Appendix: Limits and scaling of the cavity shift for a depolarised sample

Conventions and starting formula

SI units and the time factor exp(+iωt) are used. The relative permittivity is ε* = ε′ − iε″, and χ* = ε* − 1. The cavity walls are lossless and the sample is non-magnetic. The complex frequency is ω(1 + i/2Q), so 1/Q is the loss due to the sample.

Let E₀, H₀ be the empty mode at ω₀ and E, H the loaded mode at ω. Integrating the divergence of E₀*×H + E×H₀* over the cavity gives zero, because the tangential electric field vanishes on the walls. With Maxwell's equations this becomes

(ω − ω₀) ∫(ε₀E·E₀* + μ₀H·H₀*) dV = −ω ε₀ ∫ₛ χ* E·E₀* dV, (1)

where the right-hand integral covers the sample. To first order in the sample volume Vs, the left-hand integral is that of the empty mode, 2ε₀∫|E₀|²dV, since its electric and magnetic energies are equal.

Let the sample be an ellipsoid, small enough for E₀ to be uniform across it, with E₀ along a principal axis of both shape and permittivity. The quasi-static internal field is then E₀/(1 + Nχ*), where N is the depolarisation factor. Hence

Δω/ω₀ = −C v F, F = χ*/(1 + Nχ*), (2)

with v = Vs/Vc, Vc the cavity volume, and C = Vc|E₀|²/(2∫|E₀|²dV), where |E₀|² in the numerator is taken at the sample. The real part of (2) is Δf/f₀, and twice its imaginary part is Δ(1/Q).

For a sample on the axis of a cylindrical TM010 cavity, C = 1/[2J₁²(x₀₁)] = 1.855, where x₀₁ is the first zero of J₀. A thin axial rod spanning the full height has N = 0, so Δf/f₀ = −1.855(ε′ − 1)v and Δ(1/Q) = 3.71 ε″v. At the field maximum of a rectangular TE101 cavity the mean of |E₀|² is one quarter of its maximum, and the two factors become 2 and 4.

Dimensional analysis

Consider a sphere of radius r at the centre of a TM010 cavity of radius a and height h. The mode amplitude cancels by linearity. What remains is r, a, h, the speed of light c and ε*, so that

Δω/ω₀ = Φ(r/a, h/a, ε*), ω₀ = x₀₁c/a.

Scaling every length by s at fixed ε* leaves Δω/ω₀ unchanged and multiplies Δω by 1/s. Equation (2) specifies Φ further: v = 4r³/(3a²h), so the fractional shift grows as r³ and falls as 1/(a²h).

Contrast

For a lossless sample with χ > 0, expansion of F gives

small χ: F = χ − Nχ² + …
large χ: F = 1/N − 1/(N²χ) + …

The leading terms cross at χ = 1/N, where F is half its plateau 1/N. By symmetry the three factors of a sphere are equal, and their sum is 1, so N = 1/3. The sphere therefore crosses over at ε = 4 and saturates at F = 3. Differentiation gives dF/F = (dχ/χ)/(1 + Nχ): a fractional error in the measured shift becomes a fractional error in χ that is 1 + Nχ times larger.

Shape

At fixed χ > 0 the limits are

N → 0: F = χ − Nχ² + …
N → 1: F = χ/ε + (1 − N)χ²/ε² + …

The first is the rod limit, the second that of a flat plate normal to the field. The crossover lies at N = 1/χ, where depolarisation halves the rod value. It falls within the physical range N ≤ 1 if χ ≥ 1.

Loss

Write b = 1 + N(ε′ − 1) and F = F′ − iF″. Separating real and imaginary parts gives

F′ = (1/N)[1 − b/(b² + N²ε″²)], F″ = ε″/(b² + N²ε″²). (3)

For small ε″,

F′ = (ε′ − 1)/b + Nε″²/b³ + …
F″ = (ε″/b²)[1 − N²ε″²/b² + …].

For large ε″,

F′ = 1/N − b/(N³ε″²) + …
F″ = [1/(N²ε″)][1 − b²/(N²ε″²) + …].

The absorption thus rises, peaks and falls. The peak is at ε″ = b/N, with F″ = 1/(2Nb). For a sphere this is ε″ = ε′ + 2. Beyond it, a larger ε″ lowers Δ(1/Q), so one value of Δ(1/Q) below the peak corresponds to two values of ε″ at given ε′.

F″ is plotted against ε″ for a sphere (N = 1/3) with ε′ fixed at 11.614, together with the leading terms of its two limits. The leading terms cross at ε″ = b/N = 13.6, where the full result has its peak at half their common value.

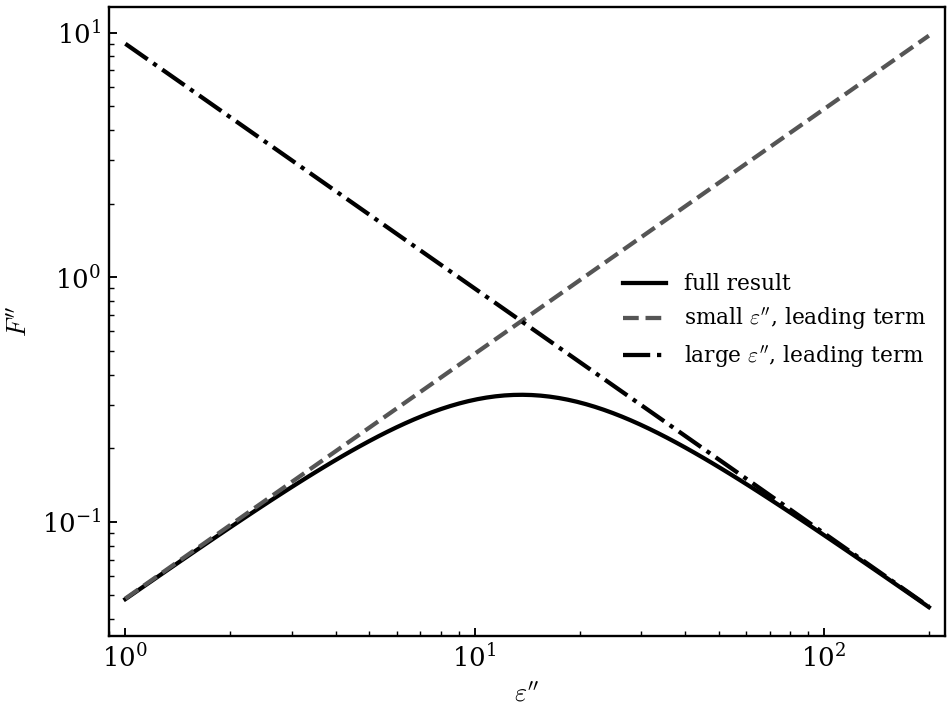

Sphere size

Now let the sphere be isotropic and lossless, with x = ω₀r/c and m = √ε. About the centre, the TM010 field contains electric multipoles of odd order. The third-order multipole contributes to the shift as x⁷, so the dipole wave determines the terms in x³ and x⁵. Waves returned by the walls change the field at the sphere by a relative amount of order x³ at fixed cavity shape.

With s = ω₀R/c at distance R from the centre, R times the magnetic field of the dipole wave has the radial form ψ(s) + tη(s) outside and is proportional to ψ(ms) inside, where

ψ(s) = sin s/s − cos s, η(s) = −cos s/s − sin s.

This function is continuous at the surface, and so is its derivative divided by the local permittivity. Therefore

t = −[ψ′(x) − gψ(x)]/[η′(x) − gη(x)], g = ψ′(mx)/[mψ(mx)],

where primes on ψ and η denote derivatives. The sample integral in (1) can be written as a surface integral over the fields just outside. The product of the two regular waves cancels there, which leaves a shift proportional to t. Expansion in x gives

t = −(2x³/3)[(ε − 1)/(ε + 2)][1 + κx² + …], κ = (3/5)(ε − 2)/(ε + 2). (4)

The factor 1 + κx² multiplies the shift in (2). Finite size weakens the shift for ε < 2 and strengthens it for ε > 2.

Filling

The opposite limit of filling is a TM010 cavity completely filled by a lossless dielectric, for which ω = ω₀/√ε. Then

small χ: Δω/ω₀ = −χ/2 + 3χ²/8 + …
large χ: Δω/ω₀ = −1 + χ^(−1/2) + …

The first term is the first-order result for the full volume. The leading terms of the two limits, −χ/2 and −1, are equal at χ = 2, which marks the crossover from the linear to the saturating regime.

Numbers for a sapphire sphere

Take a = 40 mm, h = 30 mm and r = 2 mm, with the c axis of the crystal along the cavity axis. The compiled static permittivity along c is ε′ = 11.614 (Stokey, 2021); it is assumed to hold at the mode frequency. The loss tangent ε″/ε′ = 10⁻⁴ is an assumed model parameter.

The empty mode lies at 2.87 GHz and the filling is v = 2.22 × 10⁻⁴. Equation (2) gives

Δf/f₀ = −9.64 × 10⁻⁴, Δf = −2.77 MHz,
Δ(1/Q) = 4.65 × 10⁻⁸.

The last value belongs to the assumed loss tangent.

The contrast χ = 10.6 exceeds the crossover value 3, and F′ = 2.34 is 78.0 percent of the plateau. The shape dependence at this permittivity is as follows, with 1/b² the low-loss weight of ε″ in F″:

N = 0: F′ = 10.6, 1/b² = 1
N = 1/3: F′ = 2.34, 1/b² = 0.0486
N = 1: F′ = 0.914, 1/b² = 0.00741

The shape crossover is at N = 0.0942, below the value for a sphere. Compared with an axial rod of equal volume and equal ε*, the sphere shifts the frequency 4.54 times less and adds 20.6 times less loss. The factor 4.54 is also the error amplification in χ.

The absorption peak would require ε″ = 13.6, whereas the model has ε″ = 0.00116; the sphere is on the low-loss side.

For an isotropic model sphere of the same ε′, x = 0.120 and the size correction κx² is 0.613 percent. By the leading term in (4), it reaches one percent at r = 2.56 mm.

If the crystal filled the cavity with the same orientation, the fractional shift would be −0.707, while the linear term alone would give −5.31.